SPEED-TEMPERATURE EQUIVALENCE OF PAD STIFFNESS

1. Result and conventions

A polishing pad that is heated from T1 to T2 keeps its dynamic modulus if its loading frequency is multiplied by a factor s, where

log10 s = C1 C2 (T2 − T1) / [(C2 + T1 − Tr)(C2 + T2 − Tr)].   (1)

Here Tr is the reference temperature of the Williams-Landel-Ferry (WLF) law, and C1 > 0 and C2 > 0 are its constants at that reference. C1 is a pure number and C2 is a temperature difference. Temperatures are in kelvin. Frequency f is in cycles per unit time, and ω = 2πf is the angular frequency. A dot denotes a time derivative.

The derivation rests on these premises.

(a) The pad material is linearly viscoelastic in uniaxial loading. Its strain ε is the mechanical strain, without thermal expansion.

(b) The temperature is uniform and constant during each loading.

(c) The material is thermorheologically simple: a change of temperature multiplies all its relaxation times by one common factor a(T), with a(Tr) = 1.

(d) The elastic strengths of the material do not depend on temperature. This is the neglect of vertical shifts.

(e) The factor a(T) obeys the WLF law at both temperatures, and both temperatures lie above Tr − C2.

2. The viscoelastic law

Let the pad respond as a spring of modulus E∞ ≥ 0 in parallel with N ≥ 1 Maxwell elements. Element k has the strength E_k > 0 and the relaxation time τ_k(T). After a unit step of strain, element k carries the stress E_k exp(−u/τ_k) at the time u after the step. By linearity, a strain history is a sum of small steps ε̇ dt, and the stresses due to these steps add. The stress at time t is therefore

σ(t) = E∞ ε(t) + Σ_k E_k ∫₀^∞ exp(−u/τ_k) ε̇(t − u) du.   (2)

The integral converges for every history with a bounded strain rate, because the exponential is integrable.

Premise (c) reads

τ_k(T) = a(T) θ_k,   (3)

where θ_k is the relaxation time of element k at Tr. Premise (d) states that E∞ and all E_k are the same at T1 and T2.

3. The dynamic modulus

Take the complex strain ε(t) = ε0 exp(iωt), whose real part is the physical strain. Its rate at the earlier time t − u is iω ε0 exp(iωt) exp(−iωu). The integral in (2) becomes

iω ε0 exp(iωt) ∫₀^∞ exp[−(1/τ_k + iω)u] du = ε0 exp(iωt) iωτ_k/(1 + iωτ_k).

Division of the stress by the strain gives the complex modulus

E*(ω, T) = E∞ + Σ_k E_k iωτ_k/(1 + iωτ_k).   (4)

Multiplying numerator and denominator of each term by 1 − iωτ_k separates the real and imaginary parts. With E* = E′ + iE″,

E′ = E∞ + Σ_k E_k (ωτ_k)²/[1 + (ωτ_k)²],   (5)

E″ = Σ_k E_k ωτ_k/[1 + (ωτ_k)²].   (6)

E′ is the storage modulus, which measures the stiffness in phase with the strain. E″ is the loss modulus.

4. Reduction to one variable

Insertion of (3) into (4) replaces every product ωτ_k by ω a(T) θ_k. Frequency and temperature thus enter through the single product

w = ω a(T),   (7)

called the reduced frequency. Two states (ω1, T1) and (ω2, T2) with equal reduced frequency have equal E*, and hence equal E′ and equal E″. The condition is

ω1 a(T1) = ω2 a(T2), or s = ω2/ω1 = a(T1)/a(T2).   (8)

This condition is also necessary for an equal storage modulus. Put z = wθ_k in one term of (5). Its derivative is

d/d(ln z) [z²/(1 + z²)] = 2z²/(1 + z²)² > 0.

Each term rises strictly with w, and each has a positive weight E_k. Their sum rises strictly with w, so two different reduced frequencies cannot give the same E′. For given T1, T2 and ω1, the factor s in (8) is therefore unique.

5. Insertion of the WLF law

The WLF law is

log10 a(T) = −C1 (T − Tr)/(C2 + T − Tr).   (9)

Write y = C2 + T − Tr, which is positive by premise (e). Then T − Tr = y − C2, and (9) becomes

log10 a = −C1 (y − C2)/y = −C1 + C1 C2/y.   (10)

Let y1 and y2 be the values of y at T1 and T2. The logarithm of (8) is the difference of two expressions of the form (10), in which the constant −C1 cancels:

log10 s = log10 a(T1) − log10 a(T2) = C1 C2 (1/y1 − 1/y2) = C1 C2 (y2 − y1)/(y1 y2).   (11)

Since y2 − y1 = T2 − T1, this is (1). The denominator is positive. Heating therefore gives s > 1, and cooling gives s < 1: a warmer pad must be loaded faster to keep its stiffness.

6. From frequency to polishing speed

Let a pad element slide at the relative speed V past wafer features of period λ. Assume that the strain depends on the relative position alone, with the same shape and amplitude at both speeds. The element then passes V/λ periods per unit time, so that

f = V/λ.   (12)

At fixed λ, the ratio of frequencies equals the ratio of speeds, and s = V2/V1.

Such a strain need not be sinusoidal. The equivalence for a general history follows directly from (2). Let ε1(t) be applied at T1, and let the accelerated history ε2(t) = ε1(st) be applied at T2. By the chain rule, the rate of the second history at time t − u is s ε̇1(st − su). The contribution of element k to the second stress is

E_k ∫₀^∞ exp[−u/(a(T2)θ_k)] s ε̇1(st − su) du.

The substitution v = su turns it into

E_k ∫₀^∞ exp[−v/(s a(T2)θ_k)] ε̇1(st − v) dv.

By (8), s a(T2) = a(T1). The last expression is then the contribution of element k to the first stress at the time st. The spring term agrees as well, because ε2(t) = ε1(st). Summation gives

σ2(t) = σ1(st).   (13)

The hot, fast pad passes through the same stresses at the same relative positions as the cool, slow pad.

7. Consequences of the formula

Choice of reference. Define C1′ = C1 C2/y1 and C2′ = y1. Since y2 = y1 + T2 − T1, equation (11) becomes

log10 s = C1′ (T2 − T1)/(C2′ + T2 − T1).   (14)

This is the WLF form with T1 as the reference temperature. The product C1′C2′ equals C1C2, and the temperature T1 − C2′ equals Tr − C2. These two combinations determine s, so the choice of reference does not affect it.

Local sensitivity. Differentiation of (11) with respect to T2 at fixed T1 gives

d(log10 s)/dT2 = C1 C2/y2².   (15)

At T2 = T1 the slope is C1C2/y1². For heating, y2 > y1, and (11) gives log10 s < C1C2(T2 − T1)/y1². A linear extrapolation from the initial slope thus overestimates the required speed factor.

Heating that offsets a given acceleration. Let the speed be multiplied by a prescribed s > 1, and write L = log10 s and ΔT = T2 − T1. Equation (11) becomes L y1 (y1 + ΔT) = C1 C2 ΔT. Collecting the terms in ΔT gives

ΔT = L y1²/(C1 C2 − L y1).   (16)

A positive finite solution requires L < C1C2/y1. The same bound follows from (11), because 1/y2 is positive.

8. The water-plasticised pad

Let water lower the reference temperature from Tr to Tr − δ, with δ > 0. Assume that C1, C2, E∞, all E_k and all θ_k keep their dry values, where θ_k now refers to the lowered reference temperature. Assume also that the water content is uniform and is the same at T1 and T2. The WLF law of the wet pad is then

log10 a_wet(T) = −C1 (T − Tr + δ)/(C2 + T − Tr + δ).   (17)

The right-hand side is the dry law evaluated at T + δ. The wet pad at T therefore has the same modulus as the dry pad at T + δ, at equal frequency.

Let y1 and y2 continue to denote the dry values, both positive. The steps of section 5 apply with Tr replaced by Tr − δ, and they give

log10 s_wet = C1 C2 (T2 − T1)/[(y1 + δ)(y2 + δ)].   (18)

Division by (11) gives

log10 s_wet / log10 s_dry = y1 y2/[(y1 + δ)(y2 + δ)] < 1.   (19)

For the same heating, the wet pad needs a smaller speed factor than the dry pad.

Wetting itself also softens the pad at fixed temperature and frequency. Let p be the factor by which the frequency of the wet pad at T1 must exceed that of the dry pad at T1 for equal modulus. Since the wet pad at T1 is equivalent to the dry pad at T1 + δ, equation (11) with T2 = T1 + δ gives

log10 p = C1 C2 δ/[y1 (y1 + δ)].   (20)

The factor p compares a wet pad with a dry one. The factor s_wet compares two temperatures of the same wet pad.

9. Numerical illustration

Consider a model pad whose reference temperature is lowered by δ = 15 K through water uptake. Its dry reference temperature is assumed to be Tr = 300 K, and its WLF constants are assumed to be C1 = 9 and C2 = 100 K. The wet reference temperature is then 285.0 K.

The pad is heated from T1 = 298 K to T2 = 303 K. At T1 it slides at V1 = 0.8 m/s past features of period λ = 100 µm. By (12), the loading frequency is 8000 s⁻¹.

For the wet pad, the two brackets in the denominator of (18) are 113.0 K and 118.0 K. Equation (18) gives

log10 s_wet = 0.337,
s_wet = 2.18.

The speed that restores the modulus at T2 is V2 = s_wet V1 = 1.74 m/s. With the dry reference temperature, the factor would be 2.79, so the calculation must use the reference temperature of the wet pad.

The modulus itself can be followed with an assumed set of three Maxwell elements. The spring has E∞ = 50 MPa. The elements have strengths of 80, 60 and 40 MPa, with relaxation times at the wet reference temperature of 0.1, 1 and 10 ms, respectively. These strengths and times are all assumed. Equations (5) and (17) give the storage modulus in three states:

At T1 and V1: E′ = 161.4 MPa.
At T2 and V1: E′ = 142.5 MPa.
At T2 and V2: E′ = 161.4 MPa.

Heating at constant speed lowers the storage modulus by 11.7 percent. The increase in speed restores it. The reduced angular frequency is 4630 s⁻¹ in the first state and 4630 s⁻¹ in the third, as (8) requires.

How much faster must the wet pad slide at T2 to be as stiff as it was at T1? The figure shows its storage modulus against the sliding speed at T1 = 298 K and T2 = 303 K, for the fixed feature period λ = 100 µm and the wet reference temperature of 285.0 K. On the logarithmic speed axis, heating shifts the whole curve to higher speeds by the factor s_wet = 2.18, so the modulus found at V1 before heating is reached at V2 afterwards.

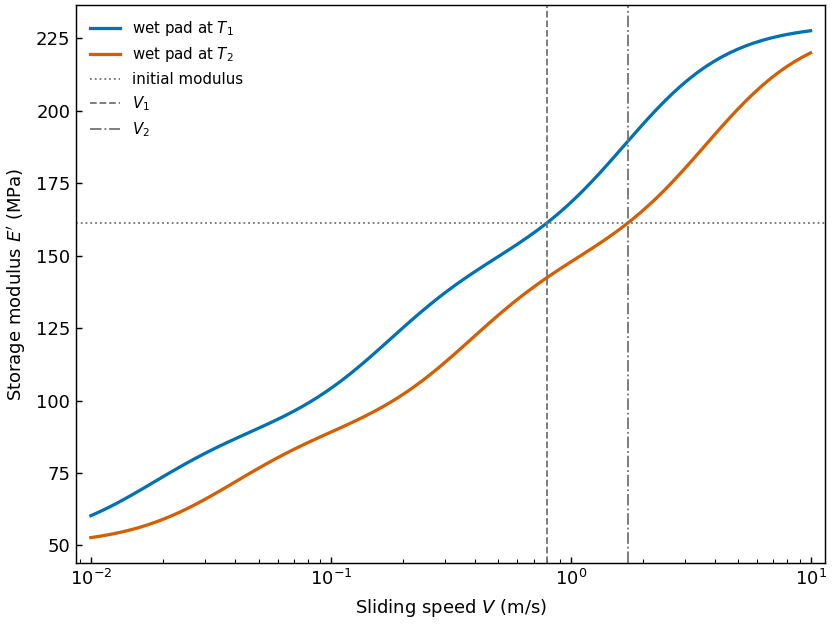

Equation (16), with y1 replaced by its wet value y1 + δ, answers the inverse question. If the speed is doubled from V1 at T1, a temperature rise of 4.44 K returns the modulus to its initial value.

Equation (20) gives p = 16.6 at T1. The wet model pad must be loaded at this multiple of the dry pad's frequency to match the dry modulus at the same temperature. These values belong to the model pad and follow from its assumed parameters.